# Contamination dose collected during purge-down

## Question

A germanium wafer stands in an epitaxy chamber while a purge removes residual methane. From $t=0$ on, the methane partial pressure at the wafer surface is

$$p(t)=p_b+(p_0-p_b)\,e^{-t/\tau},\qquad p_0>p_b>0,\quad \tau>0 .$$

Here $p_0$ is the starting pressure, $p_b$ the background pressure and $\tau$ the purge time constant. The surface is free of methane residue at $t=0$.

- **(a)** Derive the rate at which methane molecules strike unit area.
- **(b)** Derive the dose $Q(t)$, the number of molecules adsorbed per unit area by time $t$.
- **(c)** Find the forms of $Q$ for short and long purges.
- **(d)** Bound the error made by treating the surface as clean.
- **(e)** Evaluate the dose for a model germanium surface with very small sticking.

## Premises and conventions

1. Methane is an ideal gas with molecular mass $m$, constant temperature $T_g$ and number density $n(t)$. Its partial pressure is $p=nk_BT_g$.
2. At each instant, the molecules moving towards the surface have the Maxwell velocity distribution belonging to $T_g$ and $n(t)$.
3. The sticking probability $s$ is the fraction of arriving molecules that adsorb on the clean surface, averaged over their velocities. It is constant during the purge.
4. Adsorbed molecules do not desorb.
5. In parts (b) and (c) the surface is nearly clean, so $s$ applies to every arrival. Part (d) replaces this premise by a site-blocking model.

The $z$ axis points from the gas into the surface, so molecules with $v_z>0$ approach it. Area means the geometric area of a flat surface. Pressures are partial pressures of methane, and $Q$ counts molecules.

## Solution

### (a) Impingement rate

By premise 2, the normalised distribution of the velocity component $v_z$ is

$$f(v_z)=\sqrt{\frac{m}{2\pi k_BT_g}}\;\exp\!\left(-\frac{mv_z^2}{2k_BT_g}\right).$$

Consider a surface patch of area $\delta A$ and a time $\delta t$ so short that collisions within it can be left out. Molecules with normal velocity $v_z>0$ that reach the patch in this time start inside a cylinder standing on the patch, with height $v_z\,\delta t$. A lateral velocity tilts the cylinder but leaves its volume at $v_z\,\delta t\,\delta A$, because base and height are unchanged.

The number of such molecules with normal velocity between $v_z$ and $v_z+dv_z$ is therefore

$$n f(v_z)\,dv_z\; v_z\,\delta t\,\delta A .$$

Division by $\delta t\,\delta A$ and summation over all approaching molecules give the impingement rate per unit area:

$$J=n\sqrt{\frac{m}{2\pi k_BT_g}}\int_0^\infty v_z\exp\!\left(-\frac{mv_z^2}{2k_BT_g}\right)dv_z .$$

Substitute $w=mv_z^2/(2k_BT_g)$. Then $v_z\,dv_z=(k_BT_g/m)\,dw$, and the limits remain $0$ and $\infty$:

$$\int_0^\infty v_z\exp\!\left(-\frac{mv_z^2}{2k_BT_g}\right)dv_z
=\frac{k_BT_g}{m}\int_0^\infty e^{-w}\,dw=\frac{k_BT_g}{m}.$$

Hence

$$J=n\sqrt{\frac{m}{2\pi k_BT_g}}\;\frac{k_BT_g}{m}
=n\sqrt{\frac{k_BT_g}{2\pi m}} .$$

Premise 1 gives $n=p/(k_BT_g)$, so that

$$\boxed{J(t)=\frac{p(t)}{\sqrt{2\pi m k_BT_g}}}$$

The temperature in this expression is that of the arriving gas. In this model the wafer temperature can enter the dose through the value of $s$.

### (b) Dose

On the nearly clean surface a fraction $s$ of the arrivals adsorbs, and none of the adsorbed molecules leaves. The balance per unit area is

$$\frac{dQ}{dt}=sJ(t)=\frac{s\,p(t)}{\sqrt{2\pi m k_BT_g}},\qquad Q(0)=0 .$$

Since $s$, $m$ and $T_g$ are constant, integration from $0$ to $t$ gives

$$Q(t)=\frac{s}{\sqrt{2\pi m k_BT_g}}\,A(t),\qquad A(t)=\int_0^t p(t')\,dt' .$$

The quantity $A$ is the pressure exposure. Its two parts are

$$\int_0^t p_b\,dt'=p_bt$$

and

$$\int_0^t (p_0-p_b)e^{-t'/\tau}dt'
=(p_0-p_b)\Big[-\tau e^{-t'/\tau}\Big]_0^t
=(p_0-p_b)\,\tau\left(1-e^{-t/\tau}\right).$$

Their sum yields the dose:

$$\boxed{Q(t)=\frac{s\left[p_bt+(p_0-p_b)\,\tau\left(1-e^{-t/\tau}\right)\right]}{\sqrt{2\pi m k_BT_g}}}$$

The first term is the background dose, and the second is the transient dose from the gas being purged. For the units, pressure divided by $\sqrt{m k_BT_g}$ is a number per area and time. Multiplication by time leaves a number per area.

### (c) Short and long purges

**Short purge, $t\ll\tau$.** The expansion $1-e^{-t/\tau}=t/\tau-t^2/(2\tau^2)+\dots$ gives

$$A(t)=p_bt+(p_0-p_b)\left(t-\frac{t^2}{2\tau}+\dots\right)
=p_0t-\frac{(p_0-p_b)t^2}{2\tau}+\dots$$

The leading dose is thus $s\,p_0t/\sqrt{2\pi m k_BT_g}$. The negative second term records the falling pressure.

**Long purge, $t\gg\tau$.** The exponential tends to zero, and the exposure approaches the straight line

$$A(t)\to p_bt+(p_0-p_b)\tau .$$

The transient contributes a fixed exposure $(p_0-p_b)\tau$, while the background contribution keeps growing in proportion to $t$.

For $s>0$, the rate $dQ/dt$ is positive at all times because $p(t)>0$. Within these premises, a longer purge lowers the pressure but raises the dose already collected. At fixed $t$, $p_0$ and $p_b$, a smaller $\tau$ lowers the dose, since

$$\frac{\partial p(t')}{\partial\tau}=(p_0-p_b)\frac{t'}{\tau^2}e^{-t'/\tau}>0\qquad\text{for } t'>0 .$$

### (d) Error of the clean-surface premise

Let the surface have $N_s$ adsorption sites per unit area. Each adsorbed molecule blocks one site, and an arrival at a blocked site does not adsorb. Write $Q_s$ for the dose in this model. The fraction of free sites is $1-Q_s/N_s$, so

$$\frac{dQ_s}{dt}=sJ(t)\left(1-\frac{Q_s}{N_s}\right),\qquad Q_s(0)=0 .$$

Separation of the variables gives

$$\int_0^{Q_s}\frac{dq}{1-q/N_s}=\int_0^t sJ(t')\,dt'=Q(t),$$

where $Q$ is the clean-surface dose from part (b). The left side equals $-N_s\ln(1-Q_s/N_s)$. Therefore

$$Q_s=N_s\left(1-e^{-Q/N_s}\right).$$

Set $x=Q/N_s\ge 0$. For $y\ge0$, $e^{-y}\le1$. Integration from $0$ to $x$ gives $1-e^{-x}\le x$. A second integration of this inequality gives

$$x-1+e^{-x}\le \frac{x^2}{2}.$$

The first inequality shows that $Q_s\le Q$. For $Q>0$, division of the second by $x$ bounds the relative excess of the clean-surface dose:

$$\boxed{0\le\frac{Q-Q_s}{Q}\le\frac{Q}{2N_s}}$$

The nearly clean condition is therefore $Q\ll N_s$. A small $s$ alone does not ensure it, because $Q$ also grows with exposure.

### (e) Numerical illustration: methane on a model germanium surface

The exercise data are a molecular mass of 16.04 amu, a gas temperature of 300 K, a starting methane pressure of 1 Pa and a background of 0.05 Pa. The time constant is 20 s, and the wafer is exposed for 120 s.

The model surface has an assumed sticking probability of 10⁻⁸ and an assumed site density of 10¹⁵ cm⁻². The resulting dose belongs to this model.

**Exposure.** The two terms of $A$ and their sum are:

| Contribution | Exposure (Pa s) |
|---|---:|
| Background, $p_bt$ | 6 |
| Transient, $(p_0-p_b)\tau(1-e^{-t/\tau})$ | 19.0 |
| Total, $A$ | 25.0 |

The transient supplies the larger part of the dose.

**Arrivals.** The conversion factor $1/\sqrt{2\pi m k_BT_g}$ is 3.80 × 10¹⁸ molecules per cm², second and pascal. Multiplied by $A$, it gives 9.48 × 10¹⁹ arrivals per cm².

**Dose.** Multiplication by the sticking probability gives

**$Q$ = 9.48 × 10¹¹ molecules per cm².**

Each methane molecule contains one carbon atom. If every adsorbed molecule leaves its carbon at the interface, this number is also the areal density of carbon collected there.

The dose $Q$ is plotted against the purge time $t$, together with its long-purge line and the background dose, for $p_0$ = 1 Pa, $p_b$ = 0.05 Pa, $\tau$ = 20 s, $T_g$ = 300 K and $s$ = 10⁻⁸. It climbs steeply at first and then approaches the long-purge line, which runs parallel to the background dose. The constant gap between these two lines is the limiting transient dose.

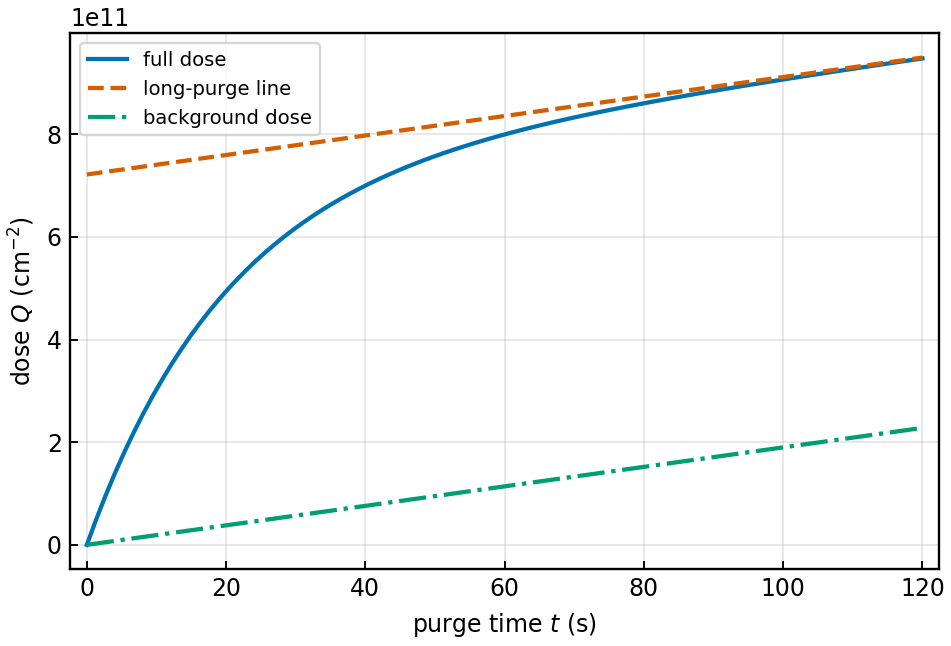

**Check of the nearly clean condition.** The ratio $Q/N_s$ is 9.48 × 10⁻⁴. The site-blocking model puts the relative excess of the clean-surface dose at 4.74 × 10⁻⁴, below the bound $Q/(2N_s)$ from part (d).